# Appendix: Source–drain symmetry and the second derivative of the channel current

**Conventions.** A uniform $n$-channel fin has interchangeable source and drain. The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The gated perimeter is $W$, and $u(x)$ is the electron quasi-Fermi potential, expressed as a voltage, with $u(0)=V_s$ and $u(L)=V_d$. The current $I$ is positive when it enters the drain, and $V=V_d-V_s$. The magnitude of the mobile charge per gated area is $q(u)>0$, a smooth function at fixed gate voltage.

The symmetric drive is $V_d=V_x$, $V_s=-V_x$, so that $V=2V_x$. The gate voltage is held fixed relative to the midpoint, which is the zero of potential. Primes on $I$ and $G$ denote derivatives with respect to $V_x$. Gummel symmetry means that exchanging the source and drain voltages reverses the current.

## Problem 1. From the velocity model to the terminal current

The drift-diffusion current is $I=W\mu_{\rm eff}\,q(u)\,du/dx$, with

$$\mu_{\rm eff}=\frac{\mu}{1+|du/dx|/E_c},$$

where $\mu$ and $E_c$ are positive constants. Find $I$ as a function of the terminal voltages.

**Solution.** Multiplication by the denominator gives

$$I\left(1+\frac{1}{E_c}\left|\frac{du}{dx}\right|\right)=W\mu\,q(u)\frac{du}{dx}.$$

In steady state without generation or recombination, $I$ is the same at every $x$. Since $q>0$, the slope $du/dx$ has the sign of $I$ throughout the channel. Therefore $\int_0^L|du/dx|\,dx=|V|$, and integration over the channel yields

$$I\left(L+\frac{|V|}{E_c}\right)=W\mu\int_{V_s}^{V_d}q(u)\,du .$$

With $V_c=E_cL$ this becomes

$$I=\frac{G\,V}{1+|V|/V_c},\qquad G=\frac{W\mu}{L}\,\frac{1}{V}\int_{V_s}^{V_d}q(u)\,du .$$

The local equation also requires a finite slope. For $I>0$ it reads

$$\frac{du}{dx}=\frac{I}{W\mu q(u)-I/E_c},$$

so the solution requires $|I|<W\mu E_c\,q(u)$ at every potential between $V_s$ and $V_d$. As $V_x\to0$ the left side tends to zero while the right side tends to a positive value. The condition therefore holds in a neighbourhood of $V_x=0$.

## Problem 2. Parity of the conductance factor

Show that under the symmetric drive $G$ is smooth and even in $V_x$, and that $I$ obeys Gummel symmetry. Find $G(0)$ and $G''(0)$.

**Solution.** The substitution $u=V_xt$ removes the apparent division by zero:

$$G(V_x)=\frac{W\mu}{2L}\int_{-1}^{1}q(V_xt)\,dt .$$

Smoothness of $q$ makes this integral smooth in $V_x$. Replacing $t$ by $-t$ shows that $G(-V_x)=G(V_x)$, hence $G'(0)=0$. At the origin,

$$G(0)=\frac{W\mu}{L}q(0),\qquad
G''(0)=\frac{W\mu}{2L}\,\frac{d^2q}{du^2}\bigg|_{0}\int_{-1}^{1}t^2\,dt=\frac{W\mu}{3L}\,\frac{d^2q}{du^2}\bigg|_{0}.$$

The current is

$$I(V_x)=\frac{2V_xG(V_x)}{1+2|V_x|/V_c}.$$

Its numerator is odd and its denominator is even, so $I(-V_x)=-I(V_x)$. The exchange of source and drain thus reverses the current exactly.

An odd function whose second derivative is continuous at the origin must have $I''(0)=0$, because $I''$ is then odd as well. The next problem tests whether this current has that continuity.

## Problem 3. The jump in the second derivative

Find the one-sided limits of $I'$ and $I''$ at $V_x=0$.

**Solution.** Let $\sigma=+1$ for $V_x>0$ and $\sigma=-1$ for $V_x<0$. On either side, $I=N/D$ with

$$N=2V_xG,\qquad D=1+\frac{2\sigma V_x}{V_c},\qquad D'=\frac{2\sigma}{V_c},\qquad D''=0 .$$

The quotient rule gives

$$I''=\frac{N''}{D}-2\,\frac{N'D'}{D^2}+2\,\frac{N(D')^2}{D^3}.$$

At the origin $N=0$, $N'=2G(0)$, $N''=4G'(0)=0$ and $D=1$. Consequently

$$I'(0^\pm)=2G(0),\qquad I''(0^\pm)=\mp\frac{8G(0)}{V_c}.$$

The slope is continuous, while the second derivative has the jump

$$\boxed{\,I''(0^+)-I''(0^-)=-\frac{16\,G(0)}{E_cL}\,}$$

The defect is therefore a loss of smoothness, although the current itself is odd.

Two consequences concern its detection. First, $V=2V_x$ implies $d^2I/dV_x^2=4\,d^2I/dV^2$, so a plot against $V$ shows a jump of magnitude $4G(0)/V_c$. Second, the central difference $[I(h)-2I(0)+I(-h)]/h^2$ vanishes for every $h$ by oddness and cannot reveal the jump. Comparing $I''$ at $+h$ and $-h$ as $h\to0$ does reveal it.

## Problem 4. A smooth denominator

Define a second compact current by replacing the denominator at the terminals:

$$I_{\rm r}=\frac{G\,V}{\sqrt{1+(V/V_c)^2}} .$$

Show that the jump disappears, and compare the two currents at equal $G$, $V$ and $V_c$.

**Solution.** Under the symmetric drive the argument of the square root is $1+4V_x^2/V_c^2\ge1$. The root is smooth and nonzero, so $I_{\rm r}$ is smooth at the origin. It is also odd, which gives $I_{\rm r}''(0)=0$. Expansion to third order confirms this:

$$I_{\rm r}=2G(0)V_x+\left[G''(0)-\frac{4G(0)}{V_c^2}\right]V_x^3+O(V_x^5).$$

The slope at the origin remains $2G(0)$.

For $V\ne0$ and $s=|V|/V_c$, the ratio of the currents satisfies

$$\left(\frac{I_{\rm r}}{I}\right)^2=\frac{(1+s)^2}{1+s^2}=1+2\,\frac{s}{1+s^2}\le2 .$$

The inequality follows from $(1-s)^2\ge0$, with equality at $s=1$. The replacement thus raises the magnitude of the current by at most a factor $\sqrt2$, reached at $|V|=E_cL$. The ratio tends to 1 for $s\to0$ and for $s\to\infty$.

## Problem 5. What the jump does to a sinusoidal signal

Let $V_x=A\sin\theta$ with $\theta=\omega t$ and $A>0$, where $t$ is now time, and let the current follow its static dependence on $V_x$. Find the leading coefficient $b_3$ of $\sin3\theta$ for both currents as $A\to0$.

**Solution.** The coefficient is $b_3=\pi^{-1}\int_0^{2\pi}I\sin3\theta\,d\theta$. The absolute-value current expands as

$$I=2G(0)V_x-\frac{4G(0)}{V_c}V_x|V_x|+O(|V_x|^3).$$

The linear term has no third harmonic. For the next term,

$$\frac1\pi\int_0^{2\pi}\sin\theta\,|\sin\theta|\sin3\theta\,d\theta
=\frac2\pi\int_0^\pi\sin^2\theta\,\sin3\theta\,d\theta=-\frac{8}{15\pi},$$

and hence

$$b_3=\frac{32\,G(0)A^2}{15\pi V_c}+O(A^3).$$

For the smooth current, $\sin^3\theta=(3\sin\theta-\sin3\theta)/4$ gives

$$b_{3,\rm r}=\left[\frac{G(0)}{V_c^2}-\frac{G''(0)}{4}\right]A^3+O(A^5).$$

The jump therefore creates a third harmonic of order $A^2$, where the smooth current gives order $A^3$. For constant $G$ the ratio of the leading terms is proportional to $V_c/A$, which grows without bound as $A\to0$.

## Problem 6. A silicon fin switch

Apply the results to a model silicon fin switch with a gate length of 30 nm, taken equal to $L$. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| Gated perimeter $W$ | 80 nm |
| Low-field mobility $\mu$ | 200 cm²/(V s) |
| Limiting velocity $v_{\rm sat}$ | 10⁷ cm/s |
| Electron density per gated area $n_0$ at $u=0$ | 10¹³ cm⁻² |
| Gate overdrive $V_{\rm gt}$ | 0.5 V |

The charge is assumed linear, $q(u)=en_0(1-u/V_{\rm gt})$, with $e$ the elementary charge and $|u|<V_{\rm gt}$. Find the jump, the second derivatives at $V_x=$ 1 mV and 10 mV, and the third harmonics for amplitudes $A$ of the same sizes.

**Solution.** The velocity $\mu E/(1+E/E_c)$ tends to $\mu E_c$ at large field $E$, so $E_c=v_{\rm sat}/\mu=$ 50000 V/cm. This gives $V_c=E_cL=$ 0.150 V.

The linear part of $q$ cancels in the symmetric average. Hence $G$ is constant:

$$G=G(0)=\frac{W\mu en_0}{L},$$

with the value 0.854 mA/V. The jump of the absolute-value current has magnitude

$$\frac{16G(0)}{V_c}=16\,\frac{W\mu^2en_0}{v_{\rm sat}L^2},$$

which is 91.1 mA/V². At fixed $W$, $\mu$, $n_0$ and $v_{\rm sat}$, halving the gate length quadruples it.

For the linear charge, the finite-slope condition of Problem 1 becomes

$$\frac{2|V_x|}{V_c+2|V_x|}<1-\frac{|V_x|}{V_{\rm gt}}.$$

At 10 mV the left side is 0.118 and the right side is 0.980, so the condition is met. The left side rises and the right side falls with $|V_x|$, so it is met at all smaller drives too.

For constant $G$ and $V_x>0$, differentiation gives

$$I''=-\frac{8G}{V_c(1+2V_x/V_c)^3},\qquad
I_{\rm r}''=-\frac{24\,G\,V_x}{V_c^2\,(1+4V_x^2/V_c^2)^{5/2}} .$$

At $-V_x$ both values change sign.

| $V_x$ (mV) | $I''$ (mA/V²) | $I_{\rm r}''$ (mA/V²) |
|---|---|---|
| 1 | −43.8 | −0.911 |
| 10 | −31.3 | −8.72 |

As $V_x\to0^+$, the first column of derivatives tends to minus half the jump magnitude, and the second tends to zero.

The third harmonics follow without expansion in $A$. With $r=2(A/V_c)$,

$$b_3=\frac{4GA}{\pi}\int_0^\pi\frac{\sin\theta\,\sin3\theta}{1+r\sin\theta}\,d\theta,\qquad
b_{3,\rm r}=\frac{4GA}{\pi}\int_0^\pi\frac{\sin\theta\,\sin3\theta}{\sqrt{1+r^2\sin^2\theta}}\,d\theta .$$

The table sets these integrals beside the leading terms of Problem 5.

| $A$ (mV) | $b_3$, integral (nA) | $b_3$, leading term (nA) | $b_{3,\rm r}$, integral (nA) | $b_{3,\rm r}$, leading term (nA) |
|---|---|---|---|---|
| 1 | 3.79 | 3.87 | 0.0380 | 0.0380 |
| 10 | 321 | 387 | 37.4 | 38.0 |

In this model switch, the ratio $b_3/b_{3,\rm r}$ is 8.60 at the larger amplitude and 99.9 at the smaller one. The square-root denominator removes the jump and, with it, the third harmonic of order $A^2$.

Toward small amplitudes the two third harmonics move apart, because $b_{3,\rm r}$ falls more steeply than $b_3$. Both integrals are plotted against $A$ on logarithmic axes, with $G=$ 0.854 mA/V and $V_c=$ 0.150 V held fixed. At the small-amplitude end the curves approach straight lines of slope 2 for $b_3$ and 3 for $b_{3,\rm r}$, the orders found in Problem 5.

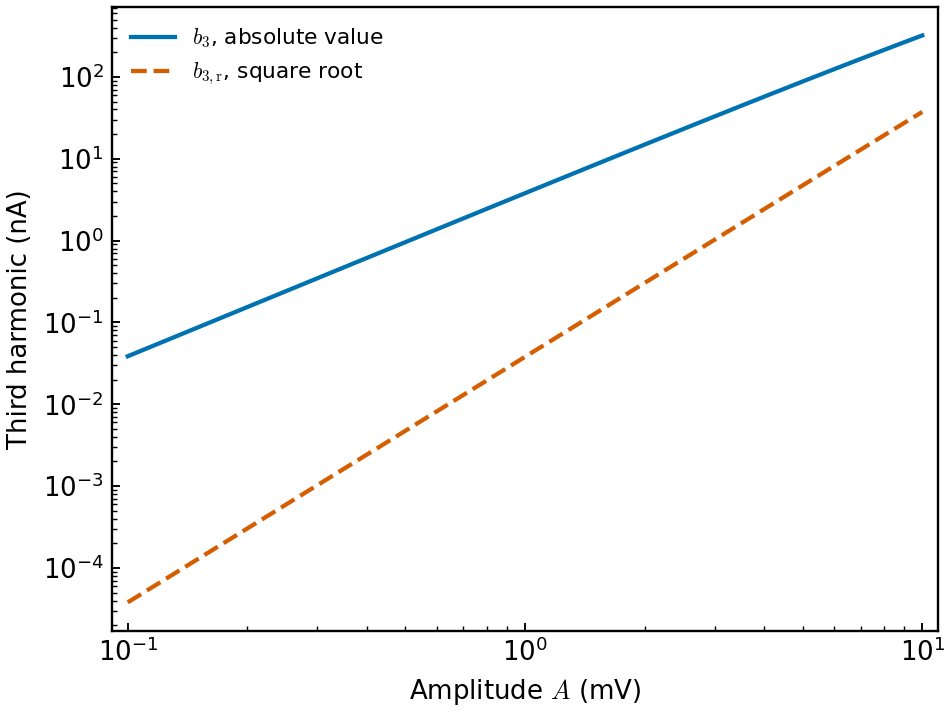

